# Schottky contact: Robin condition and emission-diffusion current

An electron crossing a Schottky barrier passes two stages in series: drift and diffusion through the barrier region, and exchange with the metal at the interface. The first stage is a differential equation and the second is its boundary condition. Together they give

$$
J = q N_c\,\frac{v_R v_D}{v_R+v_D}\,e^{-\phi_B/V_T}\left(e^{V/V_T}-1\right).
$$

The result is derived twice below, first by integrating the continuum equation and then by following single electrons on a lattice.

## Conventions and premises

The metal fills $x<0$ and the n-type semiconductor $x>0$. The barrier region is $0<x<W$, and the neutral bulk begins at $x=W$.

- $q>0$ is the elementary charge and $V_T=k_BT/q$.
- $q\phi_c(x)$ is the conduction-band edge, measured from the Fermi level of the metal. Thus $\phi_c(0)=\phi_B$, the barrier height in volts.
- $V$ is the potential of the metal relative to the bulk semiconductor, so $V>0$ is forward bias. The electron Fermi level in the bulk then lies at $+qV$.
- $J$ is the electric current density in the $+x$ direction, from metal to semiconductor. Electrons carry negative charge, so $J/q$ is the net number of electrons entering the metal per area and time.

The electrons are nondegenerate, and the bulk at $x=W$ is in equilibrium with its own Fermi level:

$$
n(W)=N_c\,e^{(V-\phi_c(W))/V_T}.
$$

The state is steady, there is no generation or recombination in the barrier, and the Einstein relation $D=\mu V_T$ holds. The profile $\phi_c(x)$ is taken as known at the given bias, for instance from Poisson's equation.

## The contact law

Let the electrons that reach the interface have a Maxwellian velocity distribution with density $n(0)$ and isotropic mass $m^*$, and let the metal absorb all of them. Their flux into the metal is $v_R\,n(0)$, where

$$
v_R=\int_0^\infty v\,\sqrt{\frac{m^*}{2\pi k_BT}}\;e^{-m^*v^2/2k_BT}\,dv=\sqrt{\frac{k_BT}{2\pi m^*}} .
$$

The metal emits electrons in the opposite direction. At $V=0$ the two fluxes cancel and the density at the interface is

$$
n_0=N_c\,e^{-\phi_B/V_T},
$$

so the emitted flux is $v_R n_0$. The metal stays in equilibrium and $\phi_B$ is held fixed, so this flux is the same at every bias. The net flux gives the contact law with its sign:

$$
J=q\,v_R\,[\,n(0)-n_0\,].
$$

In the barrier the drift-diffusion current is

$$
J=q\mu n\,\phi_c'+qD\,n'.
$$

Equating the two at $x=0$ gives

$$
D\,n'(0)+\left[\mu\,\phi_c'(0)-v_R\right]n(0)=-v_R\,n_0 .
$$

This fixes a linear combination of $n$ and $n'$, which is a Robin condition. For a contact of any orientation, with unit normal $\boldsymbol\nu$ pointing from semiconductor to metal, it reads $\mathbf J_n\cdot\boldsymbol\nu=-q v_R(n-n_0)$.

## The effective diffusion velocity

Both derivations lead to the same integral over the barrier. It defines $v_D$:

$$
\frac{1}{v_D}=\int_0^W \frac{1}{D}\,e^{(\phi_c(x)-\phi_B)/V_T}\,dx .
$$

The profile depends on $V$, and so does $v_D$.

## Route one: integrate the continuum equation

**Step 1: find the integrating factor.** With $\mu=D/V_T$,

$$
J=qD\left(n'+\frac{\phi_c'}{V_T}\,n\right)=qD\,e^{-\phi_c/V_T}\,\frac{d}{dx}\left(n\,e^{\phi_c/V_T}\right).
$$

**Step 2: integrate across the barrier.** In steady state without generation or recombination, $J$ does not depend on $x$. Dividing by $qD\,e^{-\phi_c/V_T}$ and integrating from $0$ to $W$ gives

$$
\frac{J}{q}\int_0^W\frac{e^{\phi_c/V_T}}{D}\,dx=n(W)\,e^{\phi_c(W)/V_T}-n(0)\,e^{\phi_B/V_T}.
$$

The first term on the right is $N_c e^{V/V_T}$ by the bulk condition. The integral on the left is $e^{\phi_B/V_T}/v_D$ by the definition of $v_D$. Multiplying by $e^{-\phi_B/V_T}$,

$$
\frac{J}{q\,v_D}=n_0\,e^{V/V_T}-n(0).
$$

**Step 3: apply the Robin condition.** The contact law can be written

$$
\frac{J}{q\,v_R}=n(0)-n_0 .
$$

Adding the two equations removes the unknown $n(0)$:

$$
\frac{J}{q}\left(\frac1{v_R}+\frac1{v_D}\right)=n_0\left(e^{V/V_T}-1\right).
$$

Solving for $J$ and inserting $n_0$ gives the stated result. $\blacksquare$

Putting $J$ back into the contact law yields the density at the interface:

$$
n(0)=n_0\,\frac{v_R+v_D\,e^{V/V_T}}{v_R+v_D}.
$$

## Route two: follow single electrons

This route does not solve for the density. It asks with what probability an electron emitted by the metal reaches the bulk, and then counts the traffic in each direction.

**Step 1: set up the walk.** Place sites at $x_i=ih$ with $i=0,\dots,N$ and $Nh=W$, and write $\phi_i=\phi_c(x_i)$. An electron hops between neighbours with the rates

$$
r_i^{+}=\frac{D}{h^2}\,e^{-(\phi_{i+1}-\phi_i)/2V_T},\qquad
r_{i}^{-}=\frac{D}{h^2}\,e^{(\phi_{i}-\phi_{i-1})/2V_T},
$$

where $r_i^+$ leads from $i$ to $i+1$ and $r_i^-$ from $i$ to $i-1$. As $h\to0$ the mean velocity $h(r_i^+-r_i^-)$ tends to $-D\phi_c'/V_T=-\mu\phi_c'$, and $h^2(r_i^++r_i^-)$ tends to $2D$. These are the drift and the diffusion of the continuum model.

Site $0$ stands for a layer of thickness $h$. A capture rate $v_R/h$ from this site into the metal reproduces the flux $v_R n(0)$. The metal places electrons on site $0$ at the rate $v_R n_0$ per area. Site $N$ belongs to the bulk and absorbs every electron that arrives.

**Step 2: write the escape probability.** Let $p_i$ be the probability that an electron now at site $i$ reaches site $N$ before the metal captures it, so $p_N=1$. Conditioning on the next event gives, for $0<i<N$,

$$
(r_i^++r_i^-)\,p_i=r_i^+p_{i+1}+r_i^-p_{i-1},
$$

and at the contact

$$
\left(r_0^++\frac{v_R}{h}\right)p_0=r_0^+p_1 .
$$

**Step 3: solve for the differences.** Let $d_i=p_{i+1}-p_i$. The interior equation becomes $r_i^+d_i=r_i^-d_{i-1}$, hence

$$
d_i=d_{i-1}\,e^{(\phi_{i+1}-\phi_{i-1})/2V_T}.
$$

The contact equation gives

$$
d_0=\frac{v_R}{h\,r_0^+}\,p_0=\frac{v_Rh}{D}\,p_0\,e^{(\phi_1-\phi_0)/2V_T}.
$$

Multiplying the successive ratios and using $\phi_0=\phi_B$,

$$
d_i=\frac{v_Rh}{D}\,p_0\,\exp\!\left[\frac{1}{V_T}\left(\frac{\phi_i+\phi_{i+1}}2-\phi_B\right)\right].
$$

**Step 4: sum the differences.** The sum of all $d_i$ is $p_N-p_0=1-p_0$. Therefore

$$
p_0=\frac{v_D^{(h)}}{v_R+v_D^{(h)}},\qquad
\frac1{v_D^{(h)}}=\sum_{i=0}^{N-1}\frac hD\,\exp\!\left[\frac{1}{V_T}\left(\frac{\phi_i+\phi_{i+1}}2-\phi_B\right)\right].
$$

**Step 5: count both directions.** The flux from metal to bulk is the emission rate times the escape probability:

$$
\Gamma_{m\to b}=v_R\,n_0\,p_0 .
$$

In the other direction, the bulk site holds $n(W)h$ electrons per area. They hop to site $N-1$ at the rate $r_N^-$. From there an electron ends in the metal with probability $1-p_{N-1}=d_{N-1}$, because a walk on finitely many sites with both ends accessible terminates with probability one. So

$$
\Gamma_{b\to m}=n(W)\,h\,r_N^-\,d_{N-1}
=v_R\,p_0\,n(W)\,e^{(\phi_N-\phi_B)/V_T}
=v_R\,p_0\,n_0\,e^{V/V_T}.
$$

The second equality inserts $r_N^-$ and $d_{N-1}$: the factors $h$ and $D$ cancel, and so does $\phi_{N-1}$. The third inserts the bulk density.

**Step 6: take the difference and the limit.** Electrons that return to the reservoir they came from carry no net current. Hence

$$
J=q\left(\Gamma_{b\to m}-\Gamma_{m\to b}\right)=q\,v_R\,n_0\,p_0\left(e^{V/V_T}-1\right).
$$

As $h\to0$ the sum becomes the integral that defines $v_D$, and $p_0\to v_D/(v_R+v_D)$. This is the stated result. $\blacksquare$

The factor $v_D/(v_R+v_D)$ has now acquired a meaning: it is the probability that an electron emitted by the metal escapes into the bulk.

## Limits

- **Emission-limited, $v_D/v_R\to\infty$.** The current tends to $qv_Rn_0(e^{V/V_T}-1)$. For one isotropic parabolic band, $N_c=2(2\pi m^*k_BT/h_P^2)^{3/2}$ with Planck's constant $h_P$, and the prefactor becomes $qv_RN_c=4\pi q m^*(k_BT)^2/h_P^3$. This is the Richardson form.
- **Diffusion-limited, $v_R/v_D\to\infty$.** The current tends to $qv_Dn_0(e^{V/V_T}-1)$ and the interface density to $n_0$. The Robin condition has turned into the Dirichlet condition $n(0)=n_0$.

On a given barrier profile, imposing $n(0)=n_0$ in place of the Robin condition multiplies the current by $1+v_D/v_R$.

## Worked case: nickel on n-type germanium

The contact has $\phi_B=$ 0.5 V at 200 K. The static dielectric constant of germanium is 16.2 (compiled value, Ioffe Institute, 300 K), and the model uses it unchanged at the lower temperature. The remaining parameters are assumed: donor density $N_d=$ 10¹⁴ cm⁻³, constant mobility $\mu=$ 5000 cm²/(V s), and one isotropic band with $m^*=$ 0.5 electron masses. The currents below are therefore those of the model.

Let the donors be fully ionised and the barrier region depleted of carriers in Poisson's equation. Then $\phi_c''=qN_d/\varepsilon$ with $\phi_c'(W)=0$, which gives

$$
\phi_B-\phi_c(x)=\phi_s\left[1-\left(1-\frac xW\right)^2\right],\qquad W=\sqrt{\frac{2\varepsilon\phi_s}{qN_d}} .
$$

The bulk condition with $n(W)=N_d$ fixes the band bending:

$$
\phi_s=\phi_B-V_T\ln\frac{N_c}{N_d}-V .
$$

With $t=1-x/W$ and $a=\phi_s/V_T$, the diffusion velocity becomes

$$
v_D=\frac{D}{W\,K(a)},\qquad K(a)=\int_0^1 e^{-a(1-t^2)}\,dt .
$$

The substitution $y=a(1-t^2)$ turns this into $2aK(a)=\int_0^a e^{-y}(1-y/a)^{-1/2}dy$, which tends to 1 as $a\to\infty$. In that limit $v_D\to 2\mu\phi_s/W$, the mobility times the magnitude of the field at the interface.

The model gives $V_T=$ 17.2 mV, $N_c=$ 4.83 × 10¹⁸ cm⁻³, $n_0=$ 1.21 × 10⁶ cm⁻³ and $v_R=$ 3.11 × 10⁶ cm/s. The bias enters as follows.

| $V$ (V) | $W$ (µm) | $v_D$ (cm/s) | $v_D/(v_R+v_D)$ | $J$ (A/cm²) |
|---|---|---|---|---|
| −0.2 | 3.03 | 1.67 × 10⁷ | 0.843 | −5.09 × 10⁻⁷ |
| 0.1 | 1.96 | 1.04 × 10⁷ | 0.771 | 1.54 × 10⁻⁴ |
| 0.2 | 1.43 | 7.22 × 10⁶ | 0.699 | 0.0463 |

From row to row, $v_D$ falls as $V$ rises, and the escape probability falls with it. At 0.2 V, replacing the Robin condition by $n(0)=n_0$ would multiply the current by 3.32.

The full current follows the diffusion limit at low mobility and bends over to the emission limit at high mobility. The curves show $J$ against $\mu$ for this contact at $V=$ 0.2 V, with $T=$ 200 K, $\phi_B=$ 0.5 V, $N_d=$ 10¹⁴ cm⁻³ and $m^*=$ 0.5 electron masses held fixed. The two limits cross where $v_D=v_R$, at $\mu=$ 2150 cm²/(V s), and there the full current is half of either.

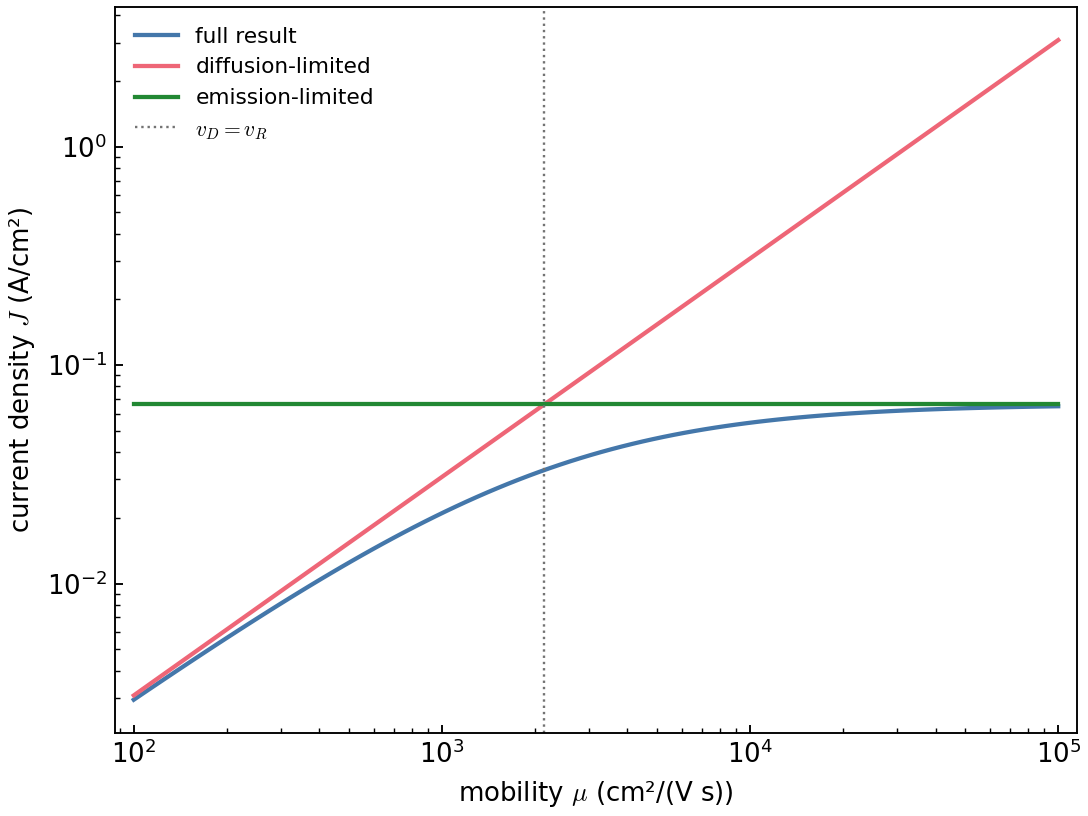

The lattice sum of route two can be compared with the integral for the same contact. At 0.2 V, 20 intervals give $1/v_D^{(h)}$ with a relative error of magnitude 1.22 %, and 40 intervals reduce it to 0.308 %. The error falls by a factor of 3.95. This agrees with second order: for smooth $\phi_c$, each term of the sum differs from its interval integral by $O(h^3)$, and there are $W/h$ terms.

## What each route assumes

**Both routes** use the following premises:

- one dimension, steady state, and no generation or recombination in the barrier;
- nondegenerate electrons and the Einstein relation;
- a bulk at $x=W$ in equilibrium with its own Fermi level;
- a metal that absorbs at the rate $v_Rn(0)$ and emits at the rate $v_Rn_0$, with $\phi_B$ fixed;
- a band profile $\phi_c(x)$ known at the given bias. Its shape enters through $v_D$ alone, and the depletion profile belongs to the worked case.

**Route one** further assumes a differentiable density that obeys the drift-diffusion equation, and it uses the constancy of $J$ across the barrier. It allows $D$ to vary with position, provided $\mu=D/V_T$ at every point. It also delivers $n(0)$.

**Route two** further assumes that electrons move independently in the fixed profile, with hops that have no memory. As written it takes $D$ constant and the sites equally spaced, and it needs a smooth $\phi_c$ for the limit $h\to0$. It uses neither a differential equation for $n$ nor the constancy of $J$. It also delivers the escape probability and a current formula that holds on the lattice at finite $h$, with $v_D^{(h)}$ in place of $v_D$.